\appendix
\section{Reaction--diffusion exponent at the curved interface of a nanowire}

\subsection*{Problem}

A gate-all-around silicon nanowire of radius $R=$ 150 nm is held under constant stress from $t=0$. Broken Si--H bonds at its surface leave interface traps of areal density $N(t)$, with $N(0)=0$. The released hydrogen diffuses outward into a uniform, unbounded medium that is initially free of hydrogen and contains no sinks. The wire core takes up no hydrogen. The model uses these assumed parameters:
\begin{itemize}
\item density of Si--H bonds: $N_0=$ 10¹³ cm$^{-2}$;
\item diffusion coefficient, the same for H and H$_2$: $D=$ 10⁻¹⁰ cm$^2$\,s$^{-1}$;
\item jump length of H and H$_2$ in the medium: $a=$ 0.3 nm;
\item reaction constant: $K=k_{\mathrm F}N_0/k_{\mathrm R}=$ 10²³ cm$^{-5}$, where $k_{\mathrm F}$ and $k_{\mathrm R}$ are the rate coefficients of bond breaking and repassivation;
\item equilibrium constant of $2\,\mathrm H\rightleftharpoons\mathrm H_2$ at the interface: $\kappa=C_{\mathrm H_2}/C_{\mathrm H}^2=$ 10⁻¹⁴ cm$^3$.
\end{itemize}
Two cases are treated. Either H alone enters the medium, or H$_2$ alone does. For each case:

(a) Find $N$ and its time exponent at $t_1=$ 10⁻³ s.

(b) Find $N$ and its local exponent $n=\mathrm d\ln N/\mathrm d\ln t$ at $t_2=$ 10⁵ s, and the limit of $n$ at long times.

(c) Repeat (b) for a spherical interface of the same radius, to leading order at late times.

\subsection*{Solution}

\paragraph{Boundary condition.} Let $N\ll N_0$, and let bond breaking and repassivation each be much faster than their difference. Then $k_{\mathrm F}N_0=k_{\mathrm R}C_{\mathrm H}N$, so that $C_{\mathrm H}=K/N$ at the interface. Let $m$ be the number of hydrogen atoms in the diffusing particle: $m=1$ for H and $m=2$ for H$_2$. The particle concentration at the interface is $K/N$ or $\kappa K^2/N^2$. In both cases $m$ times this concentration is
\begin{equation}
 mC(R,t)=\frac{G_m}{N^m},\qquad G_1=K,\qquad G_2=2\kappa K^2 .
 \label{eq:bc}
\end{equation}

\paragraph{Diffusion.} Write $\mathcal L[f]=\int_0^\infty e^{-st}f(t)\,\mathrm dt$ and $q=\sqrt{s/D}$. The transformed concentration outside the cylinder is proportional to $\mathcal K_0(qr)$, where $\mathcal K_0$ and $\mathcal K_1$ are modified Bessel functions. Each atom that leaves the interface creates one trap, hence $\mathrm dN/\mathrm dt=-mD\,\partial C/\partial r$ at $r=R$. With $\mathcal K_0'=-\mathcal K_1$ this gives
\begin{equation}
 \mathcal L[N]=\frac{Dq}{s}\,\frac{\mathcal K_1(qR)}{\mathcal K_0(qR)}\,G_m\,\mathcal L[N^{-m}] .
 \label{eq:master}
\end{equation}

\paragraph{(a) Early times.} For $Dt\ll R^2$ the relevant $s\sim1/t$ makes $qR\gg1$, and the Bessel ratio tends to 1. Curvature drops out. Inserting $N=At^n$ into Eq.~\eqref{eq:master} and using $\mathcal L[t^a]=\Gamma(1+a)s^{-1-a}$, one matches the powers of $s$ and then the coefficients:
\begin{equation}
 n=\frac{1}{2(m+1)},\qquad
 N^{m+1}=G_m\sqrt{Dt}\;\frac{\Gamma(1-mn)}{\Gamma(1+n)} .
 \label{eq:early}
\end{equation}
The exponent is $1/4$ for H and $1/6$ for H$_2$.

The geometric time scale is $R^2/D=$ 2.25 s, and $Dt_1/R^2=$ 4.44 × 10⁻⁴, so Eq.~\eqref{eq:early} applies at $t_1$. The diffusion length $\sqrt{Dt_1}=$ 3.16 nm is more than ten times the jump length $a$, so the medium is treated as a continuum. For H, the product $K\sqrt{Dt_1}$ has the unit cm$^{-5}\,$cm $=$ cm$^{-4}$, and its square root is an areal density:
\[
 N(t_1)=\left[K\sqrt{Dt_1}\,\frac{\Gamma(3/4)}{\Gamma(5/4)}\right]^{1/2}.
\]
This is 2.1 × 10⁸ cm$^{-2}$. For H$_2$, $G_2\sqrt{Dt_1}$ has the unit cm$^{-7}\,$cm $=$ cm$^{-6}$, and the cube root gives 4.5 × 10⁸ cm$^{-2}$.

\paragraph{(b) Late times.} For $Dt\gg R^2$ one has $qR\ll1$, where $\mathcal K_1(z)\simeq1/z$ and $\mathcal K_0(z)\simeq-\ln(z/2)-\gamma$, with Euler's constant $\gamma$. Equation~\eqref{eq:master} becomes
\begin{equation}
 \mathcal L[N]=\frac{2DG_m}{Rs\,\ell}\,\mathcal L[N^{-m}],\qquad
 \ell=\ln\frac{4D}{sR^2}-2\gamma .
 \label{eq:latelaplace}
\end{equation}
Because $\ell$ varies slowly with $s$, the trial form is a power of time with a logarithm,
\[
 N^{m+1}=\frac{Bt}{\Lambda},\qquad
 \Lambda=\ln\frac{4Dt}{R^2}-2\gamma+b ,
\]
with constants $B$ and $b$. Put $x=st$ and $\nu=1/(m+1)$, so that $\Lambda=\ell+b+\ln x$. To first order in $1/\ell$,
\begin{align*}
 N&=\left(\frac{Bx}{s\ell}\right)^{\nu}\left[1-\nu\,\frac{b+\ln x}{\ell}\right],\\
 N^{-m}&=\left(\frac{Bx}{s\ell}\right)^{\nu-1}\left[1+(1-\nu)\frac{b+\ln x}{\ell}\right].
\end{align*}
In the transforms, $\ln x$ is replaced by its average with weight $e^{-x}x^{\nu}$ or $e^{-x}x^{\nu-1}$, which is $\psi(1+\nu)$ or $\psi(\nu)$, where $\psi$ is the digamma function. The leading terms of Eq.~\eqref{eq:latelaplace} require $B\,\Gamma(1+\nu)=2DG_m\Gamma(\nu)/R$, hence $B=2(m+1)DG_m/R$. The terms in $1/\ell$ require
\[
 -\nu\,[b+\psi(1+\nu)]=(1-\nu)[b+\psi(\nu)] .
\]
With $\psi(1+\nu)=\psi(\nu)+1/\nu$ this yields $b=-\psi(\nu)-1$. Therefore
\begin{equation}
 N^{m+1}=\frac{2(m+1)DG_m t}{R\,\Lambda},\qquad
 \Lambda=\ln\frac{4Dt}{R^2}-2\gamma-\psi\!\left(\frac1{m+1}\right)-1 ,
 \label{eq:late}
\end{equation}
and differentiation gives
\begin{equation}
 n=\frac{1}{m+1}\left(1-\frac1\Lambda\right).
 \label{eq:slope}
\end{equation}
As $t\to\infty$, $n$ rises to $1/2$ for H and to $1/3$ for H$_2$, twice the planar values. For H, Eq.~\eqref{eq:late} reads $N^2=4KDt/(R\Lambda)$.

The local exponent $n$ from Eq.~\eqref{eq:slope} is plotted against stress time for the wire, with $R=$ 150 nm and $D=$ 10⁻¹⁰ cm$^2$\,s$^{-1}$ held fixed. Both curves rise ever more slowly, and at the end of the plotted range each still lies visibly below its long-time limit.

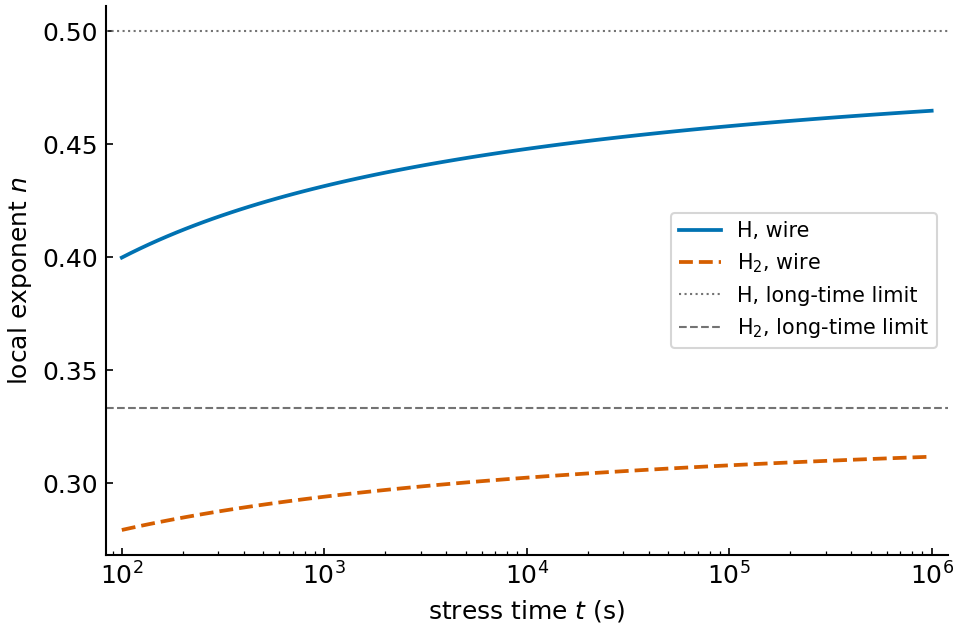

At $t_2$, $Dt_2/R^2=$ 4.44 × 10⁴, so the late-time form applies. The logarithmic factor is $\Lambda=$ 11.9 for H and 13.1 for H$_2$. For H, the unit of $KDt_2/R$ is cm$^{-5}\,$cm$^2/$cm $=$ cm$^{-4}$, and
\[
 N(t_2)=\left[\frac{4KDt_2}{R\Lambda}\right]^{1/2}
\]
equals 1.5 × 10¹¹ cm$^{-2}$, with $n=$ 0.46. For H$_2$, the cube root of $6DG_2t_2/(R\Lambda)$ equals 3.9 × 10¹⁰ cm$^{-2}$, with $n=$ 0.31.

Equation~\eqref{eq:early} continued to $t_2$ would describe a flat interface with the same parameters. It gives 2.1 × 10¹⁰ cm$^{-2}$ for H and 9.7 × 10⁹ cm$^{-2}$ for H$_2$. The curved interface thus has more traps by factors of 7.2 and 4.0: the spreading of hydrogen over a growing circumference lowers its concentration near the wire and speeds its escape.

\paragraph{(c) Sphere.} The transformed concentration outside a sphere is proportional to $e^{-qr}/r$. The factor $q\mathcal K_1/\mathcal K_0$ in Eq.~\eqref{eq:master} is then replaced by $q+1/R$. For $Dt\ll R^2$ the term $q$ dominates and Eq.~\eqref{eq:early} is recovered. For $Dt\gg R^2$ the term $1/R$ dominates, so that
\begin{equation}
 \frac{\mathrm dN}{\mathrm dt}=\frac{DG_m}{RN^m},\qquad
 N^{m+1}=\frac{(m+1)DG_mt}{R} .
 \label{eq:sphere}
\end{equation}
For H this is $N=(2KDt/R)^{1/2}$. The leading-order exponents are $1/2$ and $1/3$, without a logarithm. At $t_2$ the densities are 3.7 × 10¹¹ cm$^{-2}$ for H and 7.4 × 10¹⁰ cm$^{-2}$ for H$_2$.

\paragraph{Results.} All computed densities lie below a tenth of $N_0$, in keeping with the premise $N\ll N_0$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & H & H$_2$ \\
\hline
Wire, $N(t_1)$ (cm$^{-2}$) & 2.1 × 10⁸ & 4.5 × 10⁸ \\
Wire, exponent at $t_1$ & $1/4$ & $1/6$ \\
Wire, $N(t_2)$ (cm$^{-2}$) & 1.5 × 10¹¹ & 3.9 × 10¹⁰ \\
Wire, exponent at $t_2$ & 0.46 & 0.31 \\
Wire, exponent for $t\to\infty$ & $1/2$ & $1/3$ \\
Sphere, $N(t_2)$ (cm$^{-2}$) & 3.7 × 10¹¹ & 7.4 × 10¹⁰ \\
Sphere, late exponent & $1/2$ & $1/3$ \\
\hline
\end{tabular}
\end{center}